FINISHING CYCLES FOR A DAMAGE TAIL IN SILICON: SOLUTION KEY

PROBLEM

A main etch leaves a flat silicon surface with damage below it. The damage is the number of defects per volume of silicon, and its profile is

D(z) = D₀ exp(−z/L), z ≥ 0,

where z is the depth below the surface left by the main etch, D₀ > 0 is the damage at that surface and L > 0 is the decay length. The surface is finished in cycles. Each cycle grows a thermal oxide of thickness t on the silicon and then removes this oxide in HF vapour. The surface damage has to be brought to a limit Dₘ > 0 or below it.

(a) Find the silicon thickness h removed by one cycle. [3 marks]
(b) Find the surface damage after j cycles. [4 marks]
(c) Find the smallest sufficient number of cycles n. [5 marks]
(d) Find bounds on the final surface damage and on the silicon removed, and find the damage per area that remains. [5 marks]
(e) Evaluate the results for a model silicon layer. [3 marks]

PREMISES AND CONVENTIONS

P1. The surface is flat and laterally uniform, so depth is the one coordinate needed. The coordinate z is fixed to the silicon crystal, and its origin stays at the surface left by the main etch.

P2. Oxidation keeps every silicon atom it consumes in the oxide. The silicon contains N_Si atoms per volume, and the oxide contains N_ox silicon atoms per volume. Both densities are uniform and the same in every cycle.

P3. HF vapour removes the whole oxide and no silicon. No oxide grows between this removal and the next oxidation step.

P4. Every cycle grows the same oxide thickness t > 0, whatever the damage in the silicon it consumes.

P5. A cycle creates no new damage. Defects in the silicon that remains neither move nor heal.

P6. The surface damage is the value of D at the silicon surface exposed after the HF step. The symbol ln is the natural logarithm, and ⌈x⌉ is the smallest integer not below x.

SOLUTION

(a) Silicon removed per cycle

Consider an area A of the surface. Oxidation consumes a silicon layer of thickness h, which contains N_Si A h atoms. The oxide grown from it contains N_ox A t silicon atoms. By P2 the two numbers are equal:

N_Si A h = N_ox A t.

Division by N_Si A gives

h = (N_ox/N_Si) t. (1)

By P3 the HF step takes away this oxide and nothing else. The silicon surface therefore moves deeper by h in one complete cycle. The length that enters the damage calculation is h, the silicon consumed, and not the oxide thickness t.

(b) Surface damage after j cycles

By P4 and equation (1), each cycle moves the surface by the same h. The surface starts at z = 0, so after j cycles it lies at

z_j = h + h + … + h (j terms) = jh.

By P5 the damage at any depth that still holds silicon has kept its original value. The surface damage S_j is therefore the original profile read at z_j:

S_j = D(jh) = D₀ exp(−jh/L). (2)

The same result follows cycle by cycle. Let y = z − jh be the depth below the surface after j cycles. The remaining profile is

D₀ exp[−(jh + y)/L] = S_j exp(−y/L). (3)

It has the original shape and the original decay length, with S_j in place of D₀. The next cycle exposes y = h, so

S_{j+1} = S_j exp(−h/L), S₀ = D₀.

Each cycle multiplies the surface damage by the same factor exp(−h/L), which lies between 0 and 1. The product of j such factors is exp(−jh/L), in agreement with equation (2).

(c) Smallest sufficient number of cycles

The requirement is S_j ≤ Dₘ. With equation (2) it reads

D₀ exp(−jh/L) ≤ Dₘ.

Division by the positive number D₀ keeps the direction of the inequality:

exp(−jh/L) ≤ Dₘ/D₀.

Both sides are positive and the logarithm is strictly increasing, so this is equivalent to

−jh/L ≤ ln(Dₘ/D₀) = −ln(D₀/Dₘ).

Multiplication by the negative number −L/h reverses the inequality:

j ≥ x, with x = (L/h) ln(D₀/Dₘ). (4)

Every step can be reversed, so condition (4) is both necessary and sufficient. The number of cycles is also an integer that cannot be negative. Two cases follow.

Case 1: D₀ > Dₘ. The logarithm is positive, so x > 0. The smallest integer that satisfies condition (4) is ⌈x⌉, which is at least 1.

Case 2: D₀ ≤ Dₘ. The logarithm is zero or negative, so x ≤ 0. The requirement is met before the first cycle, and the smallest number is 0.

Both cases are contained in

n = max{0, ⌈(L/h) ln(D₀/Dₘ)⌉}. (5)

With equation (1), the same number in terms of the oxide thickness is

n = max{0, ⌈(N_Si L/(N_ox t)) ln(D₀/Dₘ)⌉}. (6)

If x is an integer in Case 1, the final surface damage equals Dₘ. If x is not an integer, the final surface damage lies below Dₘ.

(d) Bounds and remaining damage

Take D₀ > Dₘ, so that n ≥ 1. Since n is the smallest sufficient number, n − 1 cycles are not sufficient:

S_{n−1} > Dₘ ≥ S_n.

Multiplication of the left inequality by exp(−h/L) gives S_n > Dₘ exp(−h/L). The final surface damage is therefore bounded on both sides:

Dₘ exp(−h/L) < S_n ≤ Dₘ. (7)

For the silicon removed, the definition of ⌈x⌉ gives x ≤ n < x + 1. Multiplication by h yields

L ln(D₀/Dₘ) ≤ nh < L ln(D₀/Dₘ) + h. (8)

The left side is the depth at which the original profile equals Dₘ. Rounding up to whole cycles removes less than one further cycle thickness beyond this depth.

The damage per area that remains after j cycles is the integral of the profile over the remaining silicon. The layer is taken as thick enough for the upper limit to be set to infinity:

Q_j = ∫ from jh to ∞ of D₀ exp(−z/L) dz
= [−D₀ L exp(−z/L)] from jh to ∞
= D₀ L exp(−jh/L)
= L S_j. (9)

The damage per area and the surface damage thus fall by the same factor. A limit L Dₘ on the damage per area requires the same n as a limit Dₘ on the surface damage. The share of the remaining damage that one cycle removes is

(Q_j − Q_{j+1})/Q_j = 1 − exp(−h/L), (10)

and it does not depend on j.

If P4 is dropped and the cycles remove different thicknesses h₁, h₂, …, the surface after j cycles lies at h₁ + h₂ + … + h_j. The steps of part (c) then give the condition

h₁ + h₂ + … + h_j ≥ L ln(D₀/Dₘ). (11)

For equal thicknesses this returns condition (4).

(e) Numerical illustration

The model is a silicon layer finished by thermal oxidation and HF vapour under P1 to P6. The results below belong to this model.

Process conditions given:
Oxide thickness per cycle: t = 2 nm
Limit of surface damage: Dₘ = 10¹⁷ cm⁻³

Assumed model parameters:
Surface damage after the main etch: D₀ = 10²⁰ cm⁻³
Decay length: L = 1.5 nm
Silicon atoms per volume of silicon: N_Si = 5 × 10²² cm⁻³
Silicon atoms per volume of oxide: N_ox = 2.2 × 10²² cm⁻³

Step 1. Equation (1) gives the silicon removed per cycle:

h = (N_ox/N_Si) t = 0.880 nm.

Step 2. The required reduction is D₀/Dₘ = 1000, and its logarithm is 6.908. Condition (4) gives

x = (L/h) ln(D₀/Dₘ) = 11.77.

Step 3. The smallest integer not below x is

n = 12.

Step 4. Equation (2) checks the count on both sides:

After 11 cycles: S = 1.58 × 10¹⁷ cm⁻³, which is above Dₘ.
After 12 cycles: S = 8.76 × 10¹⁶ cm⁻³, which is below Dₘ.

The last cycle is therefore needed, and no further cycle is needed. The lower bound in (7) is 5.56 × 10¹⁶ cm⁻³, and the final surface damage lies above it.

Step 5. The silicon removed in total is nh = 10.56 nm. The original profile reaches Dₘ at the depth L ln(D₀/Dₘ) = 10.36 nm. The difference, 0.198 nm, is smaller than h, as (8) requires.

The surface exposed after 11 cycles still lies above the limit Dₘ, and the one after 12 cycles lies below it, slightly deeper than the point where the original profile crosses the limit. The plot shows this part of the profile D(z) and the surfaces exposed by the last five cycles, for t = 2 nm, L = 1.5 nm and D₀ = 10²⁰ cm⁻³.

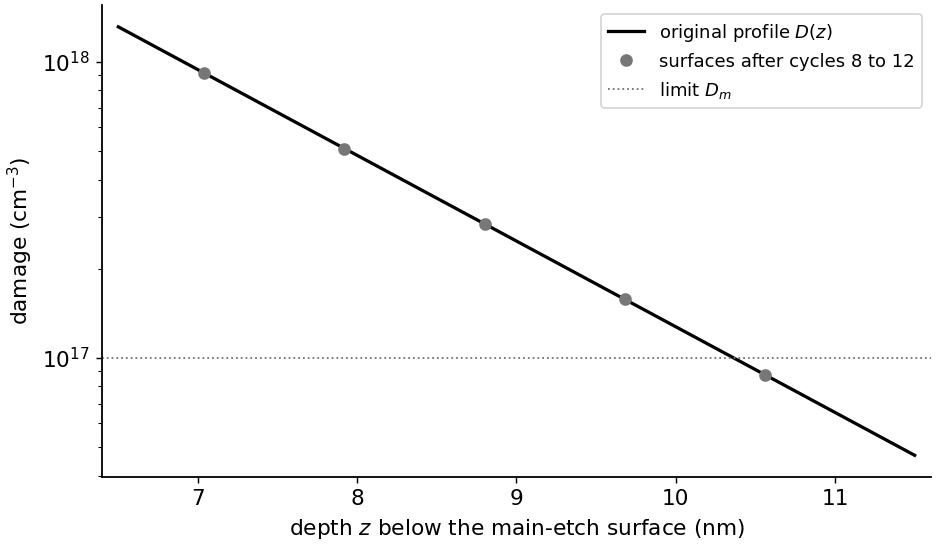

Step 6. Equation (9) gives the damage per area before and after finishing:

Q₀ = L D₀ = 1.50 × 10¹³ cm⁻²
Q_n = L S_n = 1.31 × 10¹⁰ cm⁻²

By equation (10), each cycle removes 44.4 % of the damage per area present at its start.

Step 7. The rounding in Step 3 leaves room for a thinner oxide at the same number of cycles. Setting S_n = Dₘ and using equation (1) gives the smallest sufficient oxide thickness per cycle:

t_min = (N_Si/N_ox)(L/n) ln(D₀/Dₘ) = 1.962 nm.

Answer: the model layer needs n = 12 finishing cycles with an oxide of 2 nm each, and its final surface damage is 8.76 × 10¹⁶ cm⁻³.